# Active oxidation of germanium: steady oxygen coverage and etch rate

In active oxidation, oxygen arriving at a germanium surface leaves again as GeO, and the surface recedes. The model on this page has two processes:

- **Adsorption.** An O$_2$ molecule dissociates on two vacant sites and leaves one O atom on each.
- **Desorption.** An adsorbed O atom leaves with one Ge atom as GeO, at a rate $k$ per occupied site.

In the steady state the occupied fraction of sites $\theta$ and the recession speed $v$ are

$$\theta = 1+a-\sqrt{a^2+2a},\qquad a=\frac{kN_s}{4s_0F},\qquad v=\frac{kN_s\theta}{N_{\rm Ge}} .$$

Two derivations follow. The first balances the mean flows of oxygen. The second finds the probability distribution of the number of vacancies on a finite patch and lets the patch grow.

## Symbols and conventions

| Symbol | Meaning |
|---|---|
| $F$ | O$_2$ **molecules** striking unit area in unit time |
| $s_0$ | probability that a molecule striking the bare surface adsorbs |
| $N_s$ | adsorption sites per unit area |
| $k$ | GeO desorption rate per occupied site |
| $N_{\rm Ge}$ | Ge atoms per unit volume of the crystal |
| $v$ | recession speed, positive when germanium is lost |

A site holds at most one O atom. When GeO leaves, the atom below becomes a vacant site, so $N_s$ stays constant. If the flux is counted in oxygen atoms, $F_{\rm at}=2F$, the same parameter reads $a=kN_s/(2s_0F_{\rm at})$.

## Route 1: balance of mean flows

### Setting up the balance

Take a surface large enough for $\theta$ to be a smooth function of time. Let the two sites that a molecule needs be vacant independently of each other. Both are then vacant with probability $(1-\theta)^2$, and molecules adsorb at the rate $s_0F(1-\theta)^2$ per unit area.

Each adsorbed molecule supplies two O atoms, and each GeO molecule removes one. The number of O atoms per unit area is $N_s\theta$, so

$$N_s\frac{d\theta}{dt}=2s_0F(1-\theta)^2-kN_s\theta .$$

Division by $N_s$ and use of $2s_0F/N_s=k/(2a)$ give

$$\frac{d\theta}{dt}=k\left[\frac{(1-\theta)^2}{2a}-\theta\right].$$

### Solving for the steady coverage

The bracket vanishes when $(1-\theta)^2=2a\theta$, that is, when

$$\theta^2-2(1+a)\theta+1=0,\qquad \theta_\pm=1+a\pm\sqrt{(1+a)^2-1}=1+a\pm\sqrt{a^2+2a}.$$

The product of the roots is 1. Both are positive and they differ for $a>0$, so one lies below 1 and the other above. A coverage cannot exceed 1, which selects $\theta_-$. Call it $\theta_s$ for the rest of this route; then $\theta_+=1/\theta_s$.

### Showing that the surface gets there

The rate equation factorises:

$$\frac{d\theta}{dt}=\frac{k}{2a}(\theta-\theta_s)\left(\theta-\frac1{\theta_s}\right).$$

Separate the variables, use partial fractions, and start from a bare surface, $\theta(0)=0$:

$$\frac{\theta_s-\theta}{1/\theta_s-\theta}=\theta_s^2e^{-\lambda t},\qquad \lambda=\frac{k}{2a}\left(\frac1{\theta_s}-\theta_s\right)=k\sqrt{1+\frac2a}.$$

Solving for $\theta$ gives

$$\theta(t)=\theta_s\,\frac{1-e^{-\lambda t}}{1-\theta_s^2e^{-\lambda t}} .$$

This tends to $\theta_s$ as $t\to\infty$, so the steady state is reached from the bare surface.

### From coverage to speed

GeO leaves at the rate $kN_s\theta_s$ per unit area and takes one Ge atom per molecule. A surface receding at speed $v$ loses $N_{\rm Ge}v$ atoms per unit area and time. Equating the two,

$$v=\frac{kN_s\theta_s}{N_{\rm Ge}} .$$

This completes the first derivation.

## Route 2: distribution of vacancies on a finite patch

### The random process

Take a patch of $N\ge2$ sites, of which $m$ are vacant. Its area is $N/N_s$, so $FN/N_s$ molecules strike it in unit time. Let each molecule try two different sites drawn at random from the whole patch. Both are vacant with probability $m(m-1)/[N(N-1)]$. With $g=s_0F/N_s$, the two kinds of event are

- adsorption, $m\to m-2$, at the rate $\alpha_m=g\,m(m-1)/(N-1)$;
- desorption, $m\to m+1$, at the rate $k(N-m)$.

Every state can be reached from every other, so there is one stationary distribution $P_m$, and all its entries are positive.

### Balance across a cut

Draw a cut between $m$ and $m+1$. In the stationary state equal probability crosses it in both directions. Upward crossings start at $m$. Downward crossings start at $m+1$ or at $m+2$, because adsorption removes two vacancies. Hence

$$k(N-m)P_m=\alpha_{m+1}P_{m+1}+\alpha_{m+2}P_{m+2}.$$

With the ratio $R_m=P_{m+1}/P_m$ this becomes a recursion that runs downward from $R_N=0$:

$$R_m=\frac{k(N-m)}{\alpha_{m+1}+\alpha_{m+2}R_{m+1}} .$$

### The ratio on a large patch

Let $N$ grow at a fixed vacant fraction $x=m/N>0$. Then $\alpha_{m+1}$ and $\alpha_{m+2}$ both approach $gNx^2$. Since $k/g=4a$, the recursion becomes

$$R_m=\frac{q}{1+R_{m+1}},\qquad q(x)=\frac{4a(1-x)}{x^2},$$

with corrections of order $1/N$. For fixed $q$ its positive fixed point $\rho$ obeys $\rho+\rho^2=q$.

The recursion is drawn to this point. Apply the map $f(R)=q/(1+R)$ twice and insert $q=\rho+\rho^2$:

$$f(f(R))-\rho=\frac{\rho^2}{1+R+\rho+\rho^2}\,(R-\rho).$$

For $R\ge0$ the factor in front is smaller than 1, so two steps reduce the deviation. On any interval $\varepsilon\le x\le1$ with $\varepsilon>0$, $\rho$ is bounded and the factor stays below a fixed number less than 1. The value of $q$ changes by order $1/N$ per step, and the starting value $R_N=0$ equals $\rho(1)$. Therefore $R_m=\rho(m/N)+O(1/N)$ throughout this interval.

### Where the probability sits

As $x$ rises from 0 to 1, $q$ falls from infinity to 0, and $\rho$ falls with it. There is thus one fraction $x_*$ at which $\rho=1$. Below it $P_m$ grows with $m$; above it $P_m$ shrinks.

The region $x<\varepsilon$ needs its own bound. Choose $\varepsilon$ so that $q(\varepsilon)=5$. Because $\alpha_{m+1}\le\alpha_{m+2}$, the cut balance gives, for large $N$ and $m\le\varepsilon N$,

$$P_m\le\frac{\alpha_{m+2}}{k(N-m)}(P_{m+1}+P_{m+2})\le\tfrac14(P_{m+1}+P_{m+2})\le\tfrac12\max(P_{m+1},P_{m+2}).$$

Going down in $m$, the bound halves at least once in every two steps, so no second peak hides there. The probability of finding $x$ outside any fixed interval around $x_*$ falls exponentially with $N$.

The peak lies where $\rho=1$, hence where $q=2$:

$$4a(1-x_*)=2x_*^2\quad\Longrightarrow\quad x_*^2+2ax_*-2a=0\quad\Longrightarrow\quad x_*=-a+\sqrt{a^2+2a}.$$

The other root is negative and is no vacant fraction. The coverage is $\theta=1-x_*=1+a-\sqrt{a^2+2a}$, as in Route 1.

### From events to speed

On the large patch, desorption events occur at the mean rate $kN\theta$. Each removes the crystal volume $1/N_{\rm Ge}$. Division of the volume lost per unit time by the patch area $N/N_s$ gives

$$v=\frac{kN\theta/N_{\rm Ge}}{N/N_s}=\frac{kN_s\theta}{N_{\rm Ge}} .$$

### What the distribution adds

Near the peak, $\ln R_m$ falls linearly with $m$, so $P_m$ is a Gaussian to leading order in $N$. Its variance $\sigma^2$ follows from $1/\sigma^2=-(1/N)\,d\ln\rho/dx$ at $x_*$. Differentiating $\rho+\rho^2=q$ at $\rho=1$ gives $3\rho'=q'$, and

$$q'=-q\,\frac{2-x}{x(1-x)},\qquad q=2 .$$

In terms of the coverage,

$$\sigma^2=\frac{3N\theta(1-\theta)}{2(1+\theta)} .$$

The number of occupied sites has the same variance, because it is $N-m$. The standard deviation of the coverage is $\sigma/N$ and falls as $1/\sqrt N$.

## What each route assumes

**Both routes** assume that

- all adsorbed oxygen leaves as GeO, with one Ge atom per O atom, and no oxide film grows;
- $k$ is the same for every occupied site and independent of $\theta$;
- $F$, $s_0$, $k$ and $N_s$ are constant in time;
- adsorption needs two vacant sites, and $s_0$ carries no further dependence on coverage.

**Route 1** assumes in addition that

- the coverage is a smooth, deterministic quantity;
- the chance of finding both sites vacant is $(1-\theta)^2$ at every moment. This closes the rate equation and is put in by hand.

**Route 2** assumes in addition that

- events are random and without memory, with rates set by the present number of vacancies;
- the two sites are drawn from the whole patch, whatever their separation;
- the patch is large, and the limit $N\to\infty$ is taken after the stationary state is reached.

Route 2 does not postulate a sharp coverage. It derives one from the concentration of $P_m$, and the square $(1-\theta)^2$ then follows as the limit of $m(m-1)/[N(N-1)]$. Route 1 takes the limits in the other order: a large surface first, long times second. Both orders give the same coverage.

## Worked case: a model Ge(100) surface near saturation

The surface is at 380 °C. Oxygen at a pressure of 0.004 Pa strikes it from a gas at 300 K. For an ideal gas with a Maxwell velocity distribution and molecular mass $M$ = 32 amu,

$$F=\frac{p}{\sqrt{2\pi Mk_BT_g}} .$$

The desorption rate is taken as $k=\nu e^{-E/k_BT}$. The parameters of the model are

- an assumed prefactor $\nu$ of 10¹³ s⁻¹ and an assumed barrier $E$ of 2 eV;
- an assumed bare-surface sticking probability $s_0$ of 0.01;
- an assumed cubic lattice parameter $\ell$ of 0.57 nm.

With one site per atom of an ideal (100) plane of the diamond structure, $N_s=2/\ell^2$ and $N_{\rm Ge}=8/\ell^3$. Then $N_s/N_{\rm Ge}=\ell/4$, the spacing of the planes, and the speed becomes $v=k\theta\ell/4$.

| Quantity | Value in the model |
|---|---|
| $F$ | 1.08 × 10¹⁶ cm⁻² s⁻¹ |
| $k$ | 0.00370 s⁻¹ |
| $N_s$ | 6.16 × 10¹⁴ cm⁻² |
| $N_{\rm Ge}$ | 4.32 × 10²² cm⁻³ |
| $a$ | 0.00529 |
| $\theta$ | 0.902 |
| $v$ | 4.75 × 10⁻⁴ nm/s |

More than nine tenths of the sites are occupied. In one hour the model surface recedes by 1.71 nm.

For a patch of 30 sites with the same $a$, the stationary distribution of Route 2 has a mean coverage of 0.8990. The large-patch formula gives 0.9023, and the two agree within 1 %.

## Consequences for planning a run

### Near saturation

For small $a$, expansion of the square root gives

$$\theta=1-\sqrt{2a}+a+O(a^{3/2}).$$

The vacant fraction thus falls as $F^{-1/2}$ to leading order. The speed approaches its upper limit $v_\infty=kN_s/N_{\rm Ge}$, which does not depend on pressure. In the worked case the terms shown give 0.9024 for the coverage.

### At low coverage

For large $a$, $2a\theta\to1$, and therefore $v\to2s_0F/N_{\rm Ge}$. Each adsorbed O$_2$ molecule then removes two Ge atoms, and the speed is set by supply.

The plot below shows the steady speed against the oxygen pressure for a surface at 380 °C with $s_0$ = 0.01 and the other parameters of the worked case, together with the smaller of the two limits $2s_0F/N_{\rm Ge}$ and $v_\infty$. The speed follows the supply at low pressure and levels off towards $v_\infty$ at high pressure. In ratio it falls furthest below the limits where they meet, at 4.23 × 10⁻⁵ Pa, and there it is 38 % of $v_\infty$.

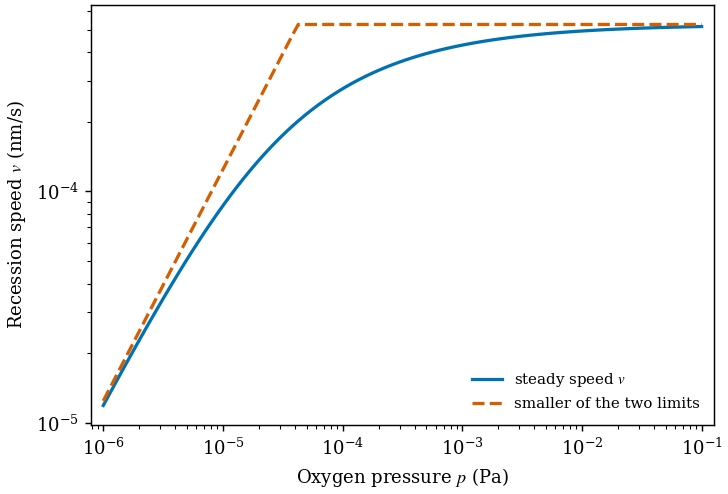

### Dependence on pressure and temperature

Differentiation of $\theta(a)$ gives $d\ln\theta/d\ln a=-\sqrt{a/(a+2)}$. With $(1-\theta)^2=2a\theta$ the square root equals $(1-\theta)/(1+\theta)$. At constant $k$, $s_0$ and $N_s$,

$$\frac{d\ln v}{d\ln F}=\frac{1-\theta}{1+\theta} .$$

At constant $F$ and $s_0$, the speed depends on temperature through $k$, both directly and through $a$. The apparent activation energy is

$$E_{\rm app}=-\frac{d\ln v}{d(1/k_BT)}=\frac{2\theta}{1+\theta}\,E .$$

It lies below $E$ for $\theta<1$ and approaches $E$ at saturation. In the worked case it is 1.90 eV.

The next table changes the pressure and keeps all other parameters of the model.

| Pressure (Pa) | $\theta$ | Recession in one hour (nm) | $d\ln v/d\ln F$ |
|---|---|---|---|
| 4.00 × 10⁻⁵ | 0.372 | 0.706 | 0.457 |
| 4.00 × 10⁻⁴ | 0.723 | 1.37 | 0.161 |
| 0.004 | 0.902 | 1.71 | 0.0514 |

### Start of the run

From a bare surface the deviation from the steady coverage decays at late times as $e^{-\lambda t}$. In the worked case $1/\lambda$ is 13.9 s. While the coverage builds up, less germanium is lost than $vt$. Integration of $\theta_s-\theta(t)$ over all times gives the total deficit in depth:

$$\Delta h=\frac{kN_s}{N_{\rm Ge}}\int_0^\infty(\theta_s-\theta)\,dt=\frac{N_s}{N_{\rm Ge}}\,2a\ln\frac1{1-\theta_s^2} .$$

The worked case has $\Delta h$ = 0.00254 nm.

### Extracting the parameters from speeds

The steady balance can be written $N_{\rm Ge}v=2s_0F(1-\theta)^2$, and $\theta=v/v_\infty$. Taking the root,

$$\sqrt{\frac vF}=\sqrt{\frac{2s_0}{N_{\rm Ge}}}\left(1-\frac{v}{v_\infty}\right).$$

Speeds measured at one temperature and several fluxes should therefore fall on a straight line when $\sqrt{v/F}$ is plotted against $v$. The intercept at $v=0$ gives $s_0$. The line reaches zero at $v=v_\infty$, which gives $k$ once $N_s$ is known.

## Exercises with answers

**1. At what flux is half the surface covered?** Rearranging the balance gives $a=(1-\theta)^2/(2\theta)$. For $\theta=1/2$ this is $a=1/4$, hence $F=kN_s/s_0$.

**2. What pressure gives the model surface a coverage of 0.95?** The same rearrangement gives $a$ = 0.00132. At constant temperatures $a$ is inversely proportional to $p$, so the pressure is 0.0161 Pa.

**3. By how much does the speed rise if the pressure of the worked case is doubled?** Doubling $p$ halves $a$. Inserting $a/2$ in the coverage formula raises $\theta$, and with it $v$, by 3.06 %.